MARGIN LEFT OPEN BY A BURR AT A DIE EDGE

A die lies on a rigid, flat wafer. A rigid burr runs along one straight edge and holds the lower face of the die at height H there. Further in, the die is bonded. The aim is the width a of the open strip between the burr and the bond line.

Conventions and premises
• x is the distance from the propped edge, w(x) is the gap under the die, and primes are derivatives with respect to x. The bond line is at x = a.
• The die is a uniform, isotropic, linearly elastic plate of thickness t and length L along x. Its shape does not vary along the edge. Forces and energies are counted per unit length of edge.
• E is the plane-strain modulus, E = Y/(1 − ν²), with Young's modulus Y and Poisson's ratio ν.
• The plate is thin (a above t), slopes are small, and shear strain and mid-plane stretching are set to zero.
• W is the work of adhesion: the energy per area spent on opening the bond and returned on closing it. Adhesion acts in contact and has no range across the gap.
• Weight, external pressing force and gas pressure differences are set to zero.

PROBLEM 1. How stiff is the die?

Find the bending energy per area of a die whose curvature is w″.

Pause and predict: if t doubles, does the energy at the same curvature grow by 2, 4 or 8?

Solution. Let z be the height above the mid-plane. Bending gives the strain −z w″, and the plane-strain stress is E times this strain. The energy per volume is half of stress times strain, E z² w″²/2. Integration over the thickness gives

  energy per area = ½ D w″², with D = ∫ E z² dz from −t/2 to t/2 = E t³/12.

The answer to the question is 8: the outer layers are strained more, and there are more layers.

PROBLEM 2. What shape does the open strip take?

Take a as known for the moment, and find w(x) for 0 ≤ x ≤ a.

Pause and predict: four conditions are needed. Two of them are the heights at the ends. What are the other two?

Solution. No load acts between the burr and the bond line, so D w⁗ = 0 and w is a cubic:

  w = c₀ + c₁x + c₂x² + c₃x³.

The conditions are:
• w(0) = H, the height of the burr.
• w″(0) = 0, since the burr pushes upward but applies no bending moment.
• w(a) = 0, since the die touches the wafer at the bond line.
• w′(a) = 0, since the bonded part is flat and a kink would cost infinite bending energy.

The first two give c₀ = H and c₂ = 0. The slope condition gives c₁ = −3c₃a². The height condition then reads H − 2c₃a³ = 0, so c₃ = H/(2a³) and c₁ = −3H/(2a). Hence

  w(x) = H [1 − 3x/(2a) + x³/(2a³)].

This factors into w = (H/2)(1 − x/a)²(2 + x/a), which is positive for 0 ≤ x < a. The die therefore touches nothing between the burr and the bond line, as assumed.

PROBLEM 3. What does the bend cost?

Find the bending energy U(a) per length of edge.

Pause and predict: where is the curvature largest, at the burr or at the bond line?

Solution. Two derivatives of the shape give

  w″(x) = 3Hx/a³.

The curvature rises from zero at the burr to 3H/a² at the bond line. The energy is

  U(a) = ½ D ∫ (3Hx/a³)² dx from 0 to a
     = ½ D · (9H²/a⁶) · (a³/3)
     = 3DH²/(2a³).

With D = E t³/12 this becomes

  U(a) = E t³ H²/(8a³).

A wider opening is a gentler bend, and doubling a divides the bending energy by 8.

PROBLEM 4. Where does the bond line stop?

Find the value of a at which the total energy is least.

Pause and predict: bending favours a wide opening. What opposes it, and how does that term depend on a?

Solution. Measure energy from a flat, fully bonded die. An open strip of width a gives up the adhesion energy Wa. The burr has a fixed height, so it does no work while the bond line moves. The total is

  F(a) = E t³ H²/(8a³) + Wa.

Its derivative is

  F′(a) = W − 3E t³ H²/(8a⁴).

Setting this to zero gives the margin:

  a = [3 E t³ H²/(8W)]^(1/4).

The second derivative, 3E t³ H²/(2a⁵), is positive for every a > 0, so this is a minimum. If the bond line is displaced outward or inward, the energy drives it back.

Now predict how the energy is shared at the minimum. From F′ = 0 we have E t³ H²/(8a³) = Wa/3. The bending energy is one third of the adhesion energy given up, and F = 4Wa/3.

PROBLEM 5. Is the die long enough, and how hard does it press?

(a) A die can also lie tilted and unbent, touching the wafer along the far edge alone. For which lengths L does the partly bonded die have the lower energy?
(b) Find the force P per length of edge on the burr.

Pause and predict for (a): is it enough that a is smaller than L?

Solution. (a) The tilted die has no bending energy, but it has given up the adhesion over its whole length, so its energy is WL. The partly bonded die has 4Wa/3. It is lower when

  4Wa/3 < WL, that is, a < 3L/4.

So a < L is not enough. For a between 3L/4 and L the partly bonded state is still a minimum of F, but the tilted die has less energy.

(b) Hold a fixed and raise the edge slowly from 0 to H. The force grows in proportion to the height, so the work is PH/2, and it equals U. Therefore

  P = 2U/H = 3DH/a³.

At the equilibrium margin U = Wa/3, which gives P = 2Wa/(3H).

PROBLEM 6. A die 100 µm thick with a 200 nm burr

An InP die 100 µm thick and 5 mm long has a burr 200 nm high along one edge. Represent it by a model plate with an assumed plane-strain modulus of 80 GPa and an assumed work of adhesion of 0.05 J/m². Find the unbonded margin, check the length and slope conditions, and find the force on the burr.

Pause and predict: the burr is far lower than the die is thick. Will the open strip be narrower or wider than the die thickness?

Solution. First, the bending stiffness is

  D = E t³/12 = 0.00667 N·m.

The margin is

  a = [3 E t³ H²/(8W)]^(1/4) = 394 µm.

The strip is wider than the die is thick: a/t = 3.94. It is also 1970 times as wide as the burr is high.

Minimizing the total energy F(a), the step taken in Problem 4, is shown here for the model plate, with t = 100 µm, H = 200 nm, E = 80 GPa and W = 0.05 J/m² held fixed. The bending energy falls steeply as the strip widens, while the adhesion energy given up rises in proportion to a. Their sum is least at the marked margin of 394 µm, where the bending energy is one third of the adhesion energy.

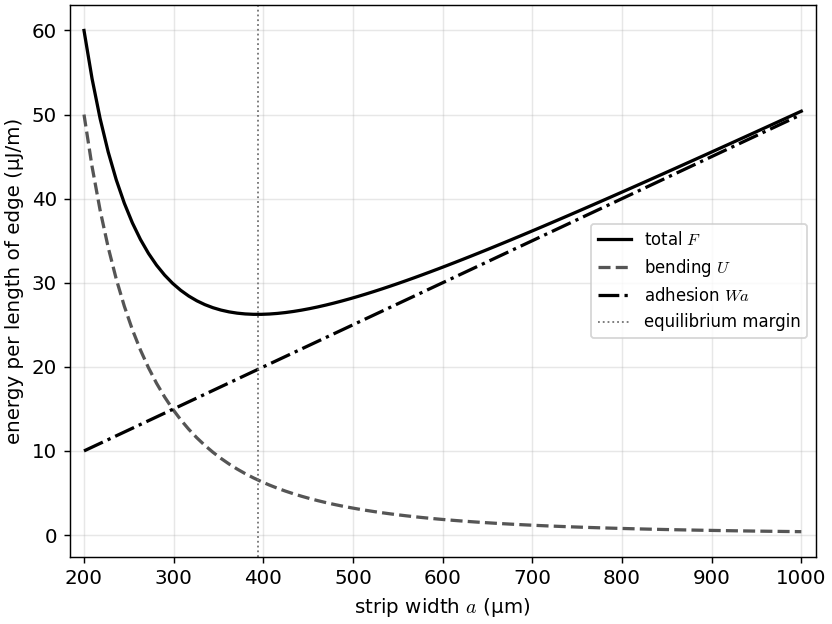

The conditions:
• Length: 3L/4 = 3.75 mm is larger than a, so the partly bonded die has less energy than the tilted one. The open strip takes up 7.87 percent of the die length.
• Slope: the steepest slope is at the burr, with magnitude 3H/(2a) = 7.62 × 10⁻⁴. This is below one hundredth, in line with the small-slope premise.

The force on the burr per length of edge is

  P = 2Wa/(3H) = 65.6 N/m.

One last prediction: what happens to the margin if the burr is twice as high? Since a grows as the square root of H, it is multiplied by √2 and becomes 557 µm. Doubling W at the original burr height instead divides the margin by the fourth root of 2, which gives 331 µm.

These values belong to the model plate, with its assumed modulus and adhesion, zero shear strain and a bonded part that stays flat up to the bond line.